Radial penetration depth of the Trivelpiece-Gould wave

I derive the distance L over which the amplitude of the Trivelpiece-Gould (TG) wave falls by the factor exp(−1) as the wave runs from the edge of a magnetized plasma into its interior. At a given frequency and axial wavenumber I shall find two wave branches. By the TG wave I mean the one whose wavenumber has the larger modulus.

1. Premises and conventions

(a) I treat the plasma edge as a plane. A uniform plasma of electron density n fills the half-space x > 0, so x plays the part of the radial distance measured inward from the wall. A uniform static field B₀ẑ, with B₀ > 0, lies parallel to the edge. The source is outside the plasma, and I admit solutions that stay bounded as x → ∞.

(b) The ions are fixed and neutralize the electrons. The electrons are cold, have mass m and charge −e, and have no steady drift. Collisions with the gas exert a drag −mνv on an electron of velocity v, with a constant collision frequency ν > 0.

(c) The wave is weak enough for the equations to be linearized. Each wave quantity is the real part of a complex amplitude times exp[i(kx x + kz z − ωt)]. The source fixes the real frequency ω > 0 and the real axial wavenumber kz ≠ 0. Nothing depends on y. The transverse wavenumber kx is complex and is the unknown.

I use SI units. The cyclotron frequency ωc = eB₀/m is positive, and the plasma frequency is given by ωp² = ne²/(ε₀m). I abbreviate

δ = (ω + iν)/ωc,   kw² = ωμ₀ne/B₀ = ωωp²/(ωc c²),   η = δ kw²/kz².   (1)

The remaining premises are these.

(d) I drop the displacement current from Ampère's law. Section 8 turns this into a condition on the density.

(e) The electrons are strongly magnetized: |δ| = (ω² + ν²)^(1/2)/ωc ≪ 1.

(f) The wave is well away from the merging of the two branches, in the sense that 4|η| ≪ 1. Section 4 shows why this is the relevant quantity.

Dot products carry no complex conjugation unless a star shows it. For a vector, |B|² is the sum of the squared moduli of the components. Square roots of complex numbers are taken with positive real part.

2. The electron response

With wave fields E and B, the linearized equation of motion is

−iωmv = −e(E + v × B₀ẑ) − mνv.   (2)

The force of the wave's own magnetic field is a product of two wave quantities, so (c) removes it. Moving the drag to the left side replaces ω by ω + iν. Since the ions are fixed, the current density is J = −nev. I substitute v = −J/(ne) and solve for E:

E = (B₀/ne)(J × ẑ − iδJ).   (3)

This is Ohm's law for the model. The first term is the Hall field. The second contains the electron inertia through Re δ = ω/ωc and the resistivity mν/(ne²) through Im δ = ν/ωc.

3. The dispersion relation

With k = (kx, 0, kz), Faraday's law and Ampère's law under (d) read

k × E = ωB,   ik × B = μ₀J.   (4)

Taking the dot product of each with k gives k·B = 0 and k·J = 0. I now take the cross product of k with (3). The Hall term gives

k × (J × ẑ) = kz J − ẑ(k·J) = kz J,

so Faraday's law becomes

ωB = (B₀/ne)(kz J − iδ k × J).

Let C stand for the operation ik ×, which is the curl acting on a plane wave. Ampère's law is then J = CB/μ₀. Inserting it and multiplying by μ₀ne/B₀, I obtain

δC²B − kz CB + kw²B = 0.   (5)

Because k·B = 0, the double cross product reduces to C²B = −k × (k × B) = (k·k)B. Equation (5) therefore says that kz CB = (δ k·k + kw²)B. As kz ≠ 0, the vector CB is a multiple of B, and I call the factor β. A nontrivial wave has B ≠ 0, since B = 0 would give J = 0 by (4) and then E = 0 by (3). Applying C twice and comparing with C²B = (k·k)B gives

CB = βB,   β² = kx² + kz².   (6)

Thus β is the total wavenumber, with a sign that records the handedness of the field. Putting (6) into (5) leaves a quadratic:

δβ² − kz β + kw² = 0.   (7)

I also need the fields. The x and z components of CB = βB are −ikz By = βBx and ikx By = βBz. I write By = βb, where the scalar b contains the amplitude and the exponential factor of (c). The y component is then satisfied by virtue of β² = kx² + kz². The current is J = βB/μ₀, and (3) gives E. Using B₀/(μ₀ne) = ω/kw², and kz − δβ = kw²/β from (7), I find

B = b(−ikz, β, ikx),
E = (ωβb/kw²)(β − δkz, ikw²/β, δkx).   (8)

Each root of (7) therefore belongs to a wave with nonzero fields.

4. The two branches and their merging

The roots of (7) are

β± = (kz/2δ)[1 ± (1 − 4η)^(1/2)].   (9)

The square root has positive real part, so |β₊| > |β₋|. The root β₊ is the TG wave, and I call β₋ the helicon wave. Their difference divided by their sum is (1 − 4η)^(1/2), so they merge at 4η = 1. For ν > 0 the parameter η has a nonzero imaginary part, and I measure the approach to merging by its modulus:

4|η| = km²/kz²,   km = 2(ωp/(ωc c)) ω^(1/2) (ω² + ν²)^(1/4).

Premise (f) thus says that kz² ≫ km². At fixed kz it is an upper limit on the density, because km² is proportional to n.

I write β₊ = (kz/δ)g and expand the square root by the binomial series, which converges for 4|η| < 1:

g = [1 + (1 − 4η)^(1/2)]/2 = 1 − η − η² − 2η³ − …

The two roots add up to kz/δ, so β₋ = (kz/δ)(1 − g). To leading order in η,

β₊ ≈ kz/δ,   β₋ ≈ kw²/kz,   β₋/β₊ ≈ η.

Under (f), |β₋| ≪ |β₊|. The TG root comes from the balance of the first two terms of (7), and neither of these contains the density.

5. The transverse wavenumber and the depth

For the TG root, (6) gives kx² = (kz²/δ²)(g² − δ²). Hence kx = ±kp, where I define

kp = (|kz|/δ)(g² − δ²)^(1/2).   (10)

By (f), g is close to 1, and by (e), δ² is small compared with 1. To leading order the square root is 1, and

kp ≈ |kz|ωc/(ω + iν) = |kz|ωc(ω − iν)/(ω² + ν²).   (11)

The imaginary part of kp is negative. The modulus of exp(ikx x) is exp(−x Im kx), so the choice kx = +kp grows without limit as x → ∞ and is excluded by (a). The admissible wave has kx = −kp, and with (11) all its components vary as

exp(−x/L) exp[i(−kr x + kz z − ωt)],   kr = |kz|ωcω/(ω² + ν²),   (12)

with 1/L = −Im kp. Reading the imaginary part from (11), I arrive at the penetration depth

L = (ω² + ν²)/(|kz| ν ωc).   (13)

It does not depend on the sign of kz.

Two consequences follow from (12) to leading order, provided also that |η| ≪ ω/(ω² + ν²)^(1/2). Section 6 shows that this condition keeps the first correction to Re kp small compared with kr. First, a surface of constant phase at fixed z moves with dx/dt = −ω/kr, toward the edge, while the amplitude decays away from the edge. Second, kr L = ω/ν. Over one transverse wavelength 2π/kr the amplitude therefore falls by the factor exp(−2πν/ω).

6. The error in the imaginary part

When ν ≪ ω, the imaginary part of kp is a small fraction of its modulus. A small relative error in kp then does not by itself imply a small relative error in L, so I examine the imaginary part separately.

I put η = qδ, where q = kw²/kz² is real and positive. The square root in (10) expands as g − δ²/(2g) − …, and 1/g = 1 + η + …. Collecting powers of δ and dividing by δ gives

kp/|kz| = 1/δ − q − (q² + 1/2)δ − (2q³ + q/2)δ² − …   (14)

All the coefficients are real. The first correction, −q, shifts the real part of kp and leaves the damping unchanged. Relative to kr this shift has the size q|kz|/kr = |η|(ω² + ν²)^(1/2)/ω, which is small under the condition stated in Section 5. For the other terms I use

Im(1/δ) = −Im δ/|δ|²,   Im(δ²) = 2 Re δ Im δ.

The first of these reproduces (13), since |kz| Im δ/|δ|² = 1/L. I denote by L₁ the depth −1/Im kp that follows from (10) without expansion. Factoring 1/L out of the imaginary part of (14), I obtain

L/L₁ = 1 + |η|² + |δ|²/2 + (4|η|² + |δ|²) Re η + …   (15)

The later terms behave in the same way. If θ is the phase of δ, then |sin jθ| ≤ j sin θ for each positive integer j, and so |Im(δ^j)| ≤ j|δ|^(j−1) Im δ. Each term thus carries the factor Im δ that the leading term carries, and that factor cancels in the ratio. Within premises (a) to (d), the relative error of (13) is of second order in the small quantities η and δ, however small ν/ω may be.

7. The energy balance

I now determine the direction of the energy flow. The same calculation gives a second route to (13).

The time-averaged power absorbed per unit volume is Q = (1/2)Re(E·J*). In (3) the Hall term contributes (J × ẑ)·J* = Jy Jx* − Jx Jy*, which is imaginary and drops out. The other term contributes Re(−iδ)|J|² = (ν/ωc)|J|². With J = βB/μ₀ and the field (8),

Q = (mν/(2ne²))|J|² = (ω|b|²/2μ₀)(ν/ωc)(|β|²/kw²)(kz² + |β|² + |kx|²).   (16)

The time-averaged Poynting flux along x is F = Re(Ey Bz* − Ez By*)/(2μ₀). From (8), Ey Bz* = ωkx*|b|² and Ez By* = (ω/kw²)|β|²δkx|b|². Therefore

F = (ω|b|²/2μ₀)[Re kx − (|β|²/kw²) Re(δkx)].   (17)

For the admissible TG wave, δkx ≈ −|kz| and |β| ≈ |kx| ≈ |kz|/|δ|. The first term in the bracket is then at most of relative order |η| compared with the second. In (16), kz² is of relative order |δ|² compared with |β|². To leading order,

F ≈ (ω|b|²/2μ₀)|β|²|kz|/kw²,
Q ≈ (ω|b|²/2μ₀)(ν/ωc) 2|β|⁴/kw².

The flux is positive, so energy flows inward. When |η| ≪ ω/(ω² + ν²)^(1/2), the phase fronts move outward, as found in Section 5, and the TG wave is then a backward wave in the direction across the static field.

Averaged quantities depend on neither y nor z, because kz is real. Poynting's theorem for a steady oscillation then reduces to dF/dx = −Q. Both F and Q are proportional to |b|², which varies as exp(−2x/L), so 2F/L = Q. This gives

L = 2F/Q ≈ |kz|ωc/(ν|β|²) ≈ ωc|δ|²/(ν|kz|) = (ω² + ν²)/(|kz| ν ωc),

in agreement with (13). The absorbed power density decays over L/2. Integrating it from the edge, I find that the fraction of the TG wave's power absorbed within a depth d is 1 − exp(−2d/L).

8. The condition for dropping the displacement current

To see what (d) requires, I invert (3). The transverse components form a pair of linear equations with determinant 1 − δ², and the axial component stands alone:

Jx = (ne/B₀)(−iδEx − Ey)/(1 − δ²),
Jy = (ne/B₀)(Ex − iδEy)/(1 − δ²),
Jz = (ne/B₀) iEz/δ.

The relative permittivity tensor ε is defined by εE = E + iJ/(ε₀ω). Its nonzero elements are εxx = εyy = S, εyx = −εxy = iD and εzz = P, where

S = 1 + Aδ/(1 − δ²),   D = A/(1 − δ²),   P = 1 − A/δ,   A = ωp²/(ωωc).   (18)

The displacement current supplies the leading 1 in S and in P. Under (e), the electron term in S has a modulus close to A|δ|, smaller than the modulus A/|δ| of the electron term in P. The stricter requirement therefore comes from S. I require the 1 to be small compared with the real part of Aδ, and so take as the quantitative form of (d)

A Re δ = ωp²/ωc² ≫ 1.   (19)

This lower limit on the density accompanies the upper limit set by (f).

For a numerical comparison I also write the dispersion relation with the displacement current kept. With N = ck/ω, Maxwell's equations give N × (N × E) + εE = 0. The three rows of the coefficient matrix are (S − Nz², −iD, Nx Nz), (iD, S − Nx² − Nz², 0) and (Nx Nz, 0, P − Nx²). Setting the determinant to zero yields

S Nx⁴ − [(S − Nz²)(S + P) − D²]Nx² + P[(S − Nz²)² − D²] = 0.   (20)

Equation (20) rests on (a) to (c) alone. Under (d) to (f), the TG wave is its root Nx² of larger modulus, with kp = ±(ω/c)(Nx²)^(1/2) and the sign chosen so that Im kp < 0. I call the corresponding depth L₂ = −1/Im kp. To leading order in η and δ this root is Nx² ≈ −PNz²/S, so the 1 in S multiplies (11) by 1 − 1/(2Aδ), to first order in 1/(Aδ). The resulting relative change is −(ωc²/2ωp²)(ω² − ν²)/(ω² + ν²) for Re kp and −(ωc²/ωp²)ω²/(ω² + ν²) for Im kp. By (19), both are small whatever the ratio ν/ω.

9. Dependence on the parameters

Under premises (a) to (f), the depth (13) is independent of the density and inversely proportional to B₀ and to |kz|. Its dependence on collisions becomes plain when I write ω² + ν² = 2ων + (ω − ν)²:

L = Lmin + (ω − ν)²/(|kz| ν ωc),   Lmin = 2ω/(|kz|ωc).   (21)

The last term of L is nonnegative and vanishes at ν = ω, so Lmin is the smallest depth at fixed ω, kz and B₀. For ν ≪ ω the depth is L ≈ ω²/(|kz|νωc), and more collisions shorten it. For ω ≪ ν ≪ ωc it is L ≈ ν/(|kz|ωc), and more collisions lengthen it, because they reduce the modulus of kp in (11).

10. Numerical illustration

I take a model nitrogen source driven at 6.78 MHz, with a pressure p = 2 Pa and a field B₀ = 8 mT. Four further quantities are assumed parameters of the model: a gas temperature Tg = 500 K, a rate coefficient for electron momentum transfer K = 10⁻¹³ m³/s, an electron density n = 2 × 10¹⁷ m⁻³, and an axial wavenumber kz = 20 m⁻¹. The results below belong to this model and are not measured properties of a nitrogen discharge.

The ideal gas law gives the gas density ng = p/(kB Tg) = 2.90 × 10²⁰ m⁻³, where kB is Boltzmann's constant. I set ν = K ng. The four frequencies are then

ω = 4.26 × 10⁷ s⁻¹,
ν = 2.90 × 10⁷ s⁻¹,
ωc = 1.41 × 10⁹ s⁻¹,
ωp = 2.52 × 10¹⁰ s⁻¹.

I check the premises first. For (e), |δ| = 0.0366. For (f), kw² = 214 m⁻² and km = 5.60 m⁻¹, so that 4|η| = 0.0785. For (d), the left side of (19) is 322. The first two parameters are below 1/10 and the third is above 100.

Equation (13) gives

L = 3.26 mm.

The ratio |η|(ω² + ν²)^(1/2)/ω = 0.0237 is below 1/10, so the condition of Section 5 is met. The transverse wavelength is 2π/kr = 13.9 mm, and the absorbed power density decays over L/2 = 1.63 mm. The three levels of the calculation compare as follows.

Leading order, (11): Re kp = 451.7 m⁻¹, L = 3.255 mm.
Unexpanded root, (10): Re kp = 440.5 m⁻¹, L₁ = 3.252 mm.
With displacement current, (20): Re kp = 440.2 m⁻¹, L₂ = 3.259 mm.

Between the first two lines the real part drops by 11.2 m⁻¹, of which the term q|kz| in (14) accounts for 10.7 m⁻¹. The relative change of the depth is smaller than that of the real part: L/L₁ − 1 = 0.00110, to be compared with 0.00110 from the terms written out in (15). Both L₁ and L₂ lie within 1 percent of L.

Here ν/ω = 0.680, so the model is on the side of the minimum where a higher pressure shortens the depth. At fixed Tg and K, the minimum Lmin = 3.03 mm of (21) is reached at 2.94 Pa. At the stated pressure of 2 Pa, the TG wave gives up 95.4 percent of the power it carries into the plasma within the first 5 mm from the edge.

The depth passes through a broad minimum at ν = ω and approaches the two limits of Section 9 on either side, proportional to 1/p at low pressure and to p at high pressure. The curves show (13), these limits and the unexpanded depth L₁ against the pressure, with the frequency of 6.78 MHz, B₀ = 8 mT, kz = 20 m⁻¹ and the values of n, Tg and K held fixed. L₁ follows (13) closely and falls slightly below it only at the highest pressures, where premises (e) and (f) begin to fail.

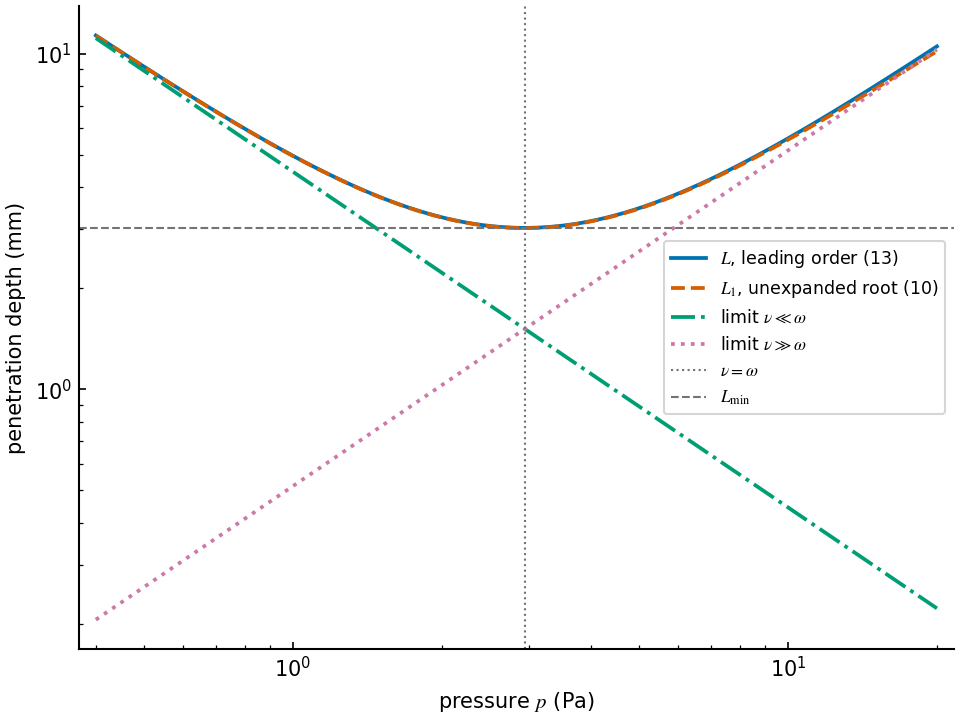

